Anharmonic free energy of MgO at 2000 K from average potential energies

QUESTION

I treat crystalline MgO classically at fixed volume, with N = 64 atoms in a periodic cell and no external field. Every atom keeps its own lattice site. U is the potential energy of the cell, and U_lat is its value with all atoms on their sites. As a model of the simulation output I assume, at all temperatures up to 2000 K,

⟨U⟩ − U_lat = c₁ kT + c₂ (kT)²

with assumed values c₁ = 94.5 and c₂ = 20 eV⁻¹ for the whole cell. My lowest simulated temperature is 100 K. How do I get the anharmonic Helmholtz free energy F_anh at 2000 K, and does the lowest temperature matter?

ANSWER

Subtract the harmonic energy of 3(N−1) modes, not 3N, and integrate from T = 0. Your model then gives F_anh = −9.28 meV per atom. The wrong count gives a value of the opposite sign, which also depends on the lowest temperature.

Conventions: k is the Boltzmann constant and ⟨…⟩ is a canonical average. F_anh is the free energy minus U_lat and minus the classical harmonic vibrational free energy, at the same T and volume. The sites are a minimum of U, with positive curvature in every direction except the three uniform translations.

1. WRONG ATTEMPT: the count of modes is false, and so is the result

(W1) N atoms have 3N coordinates, and each contributes kT/2 to the harmonic potential energy. Hence U_anh = ⟨U⟩ − U_lat − (3/2)NkT.

(W2) The Gibbs–Helmholtz relation gives d(F_anh/T)/dT = −U_anh/T².

(W3) Integrating from the lowest temperature T₀ gives

F_anh = −T ∫ U_anh(T′)/T′² dT′, from T₀ to T
= (3N/2 − c₁) kT ln(T/T₀) − c₂ k² T (T − T₀).

(W4) With T₀ = 100 K, this is 3.28 meV per atom at 2000 K.

End of the wrong attempt.

2. The symptom

Extend the same integral to lower T₀:

T₀ = 100 K: 3.28 meV per atom
T₀ = 50 K: 5.85 meV per atom
T₀ = 25 K: 8.53 meV per atom

Each halving of T₀ adds (3/2)kT ln 2 per cell through the logarithm, or 2.80 meV per atom. The other term stays finite as T₀ → 0, so the integral diverges logarithmically.

The integrand shows the same fault. The U_anh of W1, divided by kT, tends to c₁ − 3N/2 = −3/2 as T → 0. For an anharmonic energy this limit must be zero, because the crystal becomes harmonic as the displacements shrink.

3. The faulty count

The divergence comes from W1. A uniform shift of all atoms leaves U unchanged, so three of the 3N coordinates carry no potential energy. The harmonic term is (3/2)(N−1)kT. For N = 64 its coefficient is 94.5, which is your c₁.

4. The mended derivation

Fix the centre of mass and let Z be the integral of exp[−(U − U_lat)/kT] over the remaining 3(N−1) displacement coordinates. Let Z₂ be the same integral with U − U_lat replaced by its quadratic part U₂. Kinetic and centre-of-mass factors cancel, which leaves

F_anh = −kT ln(Z/Z₂).

Since d(ln Z)/dT = ⟨U − U_lat⟩/(kT²), and U₂ averages to (3/2)(N−1)kT in the harmonic crystal,

d(F_anh/T)/dT = −U_anh/T², with U_anh = ⟨U⟩ − U_lat − (3/2)(N−1)kT.

For the lower limit, write U − U_lat = U₂ + U₃ + U₄ + …, where Uₙ is of degree n in the displacements. Thermal displacements scale as √T. With ⟨…⟩₀ denoting the harmonic average, ⟨U₃⟩₀ = 0 because U₃ is odd. Expanding the logarithm gives, to leading order,

F_anh = ⟨U₄⟩₀ − ⟨U₃²⟩₀/(2kT).

Both terms are proportional to T². Therefore F_anh/T → 0 as T → 0, and

F_anh(T) = −T ∫ U_anh(T′)/T′² dT′, from 0 to T.

The integrand tends to a constant at T′ = 0, so the integral converges there.

5. An average that needs no count of modes

Let uᵢ be the displacement of atom i from its site and fᵢ the force on it. Take the Boltzmann weight as zero at the edge of the region in which the atoms keep their sites. Integrating by parts over each of the 3(N−1) coordinates then gives

⟨Σ fᵢ·uᵢ⟩ = −3(N−1)kT.

The forces sum to zero, so a common shift of all uᵢ does not change the left side. Substitution gives the harmonically mapped average

U_anh = ⟨U − U_lat + ½ Σ fᵢ·uᵢ⟩.

For a term of degree n, Σ fᵢ·uᵢ equals −nUₙ. The bracket is therefore

(1 − n/2)Uₙ summed over n = −½U₃ − U₄ − …

U₂ has dropped out, so for a harmonic crystal the bracket is zero in every configuration.

This also changes the noise. The variance of U itself starts with (3/2)(N−1)(kT)². The variance of the bracket starts with ¼⟨U₃²⟩₀, which is proportional to T³ if U₃ is not zero.

In your model at 100 K, the leading standard deviation of U is 9.72 kT per configuration, while the wanted mean U_anh is 0.172 kT. The mapped average removes this harmonic noise.

6. The size of the error at 2000 K

With the right count, your model has U_anh = c₂(kT)², so

F_anh = −c₂(kT)² = −0.594 eV per cell, or −9.28 meV per atom.

The wrong count lowers U_anh by (3/2)kT at every temperature. Integrated from T₀ to T, this raises F_anh by

ΔF = (3/2) kT ln(T/T₀) per cell.

For T₀ = 100 K and T = 2000 K, ΔF is 0.774 eV per cell, or 12.1 meV per atom. Neither c₂ nor any property of MgO enters ΔF. Per atom it falls as 1/N at fixed T and T₀.

The wrong attempt also left out the range from 0 to T₀. With the right count that range contributes −c₂k²TT₀, or −0.464 meV per atom. The two errors together account for the whole difference between 3.28 and −9.28 meV per atom.

With 3N modes subtracted, the result keeps rising as T₀ is lowered, whereas with 3(N−1) modes it levels off at −9.28 meV per atom. The plot shows both integrals from T₀ to T = 2000 K as a function of T₀, for N = 64, c₁ = 94.5 and c₂ = 20 eV⁻¹.

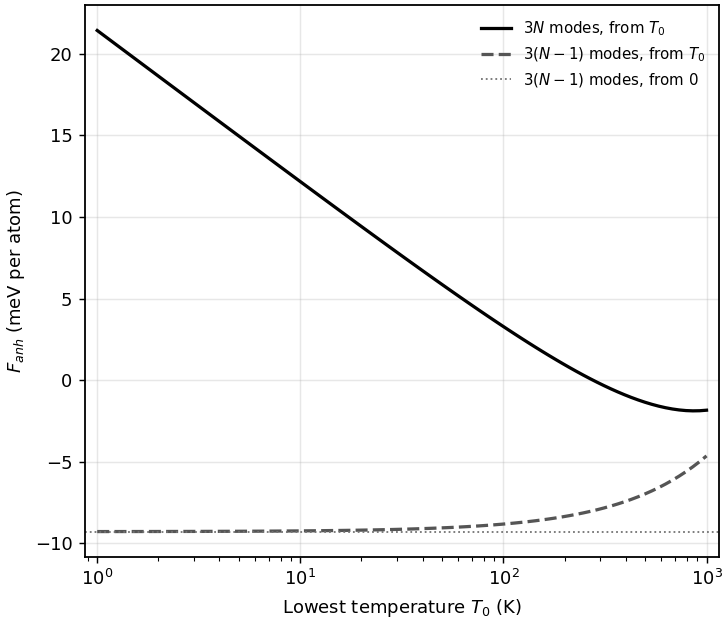

So the lowest temperature does matter, but with the right count the missing piece is finite: extrapolate U_anh/T² to T = 0 and include that range. As a check on the count, plot U_anh/(kT) against T. The intercept at T = 0 must be zero, and an intercept of −3/2 for the whole cell means that 3N modes were subtracted.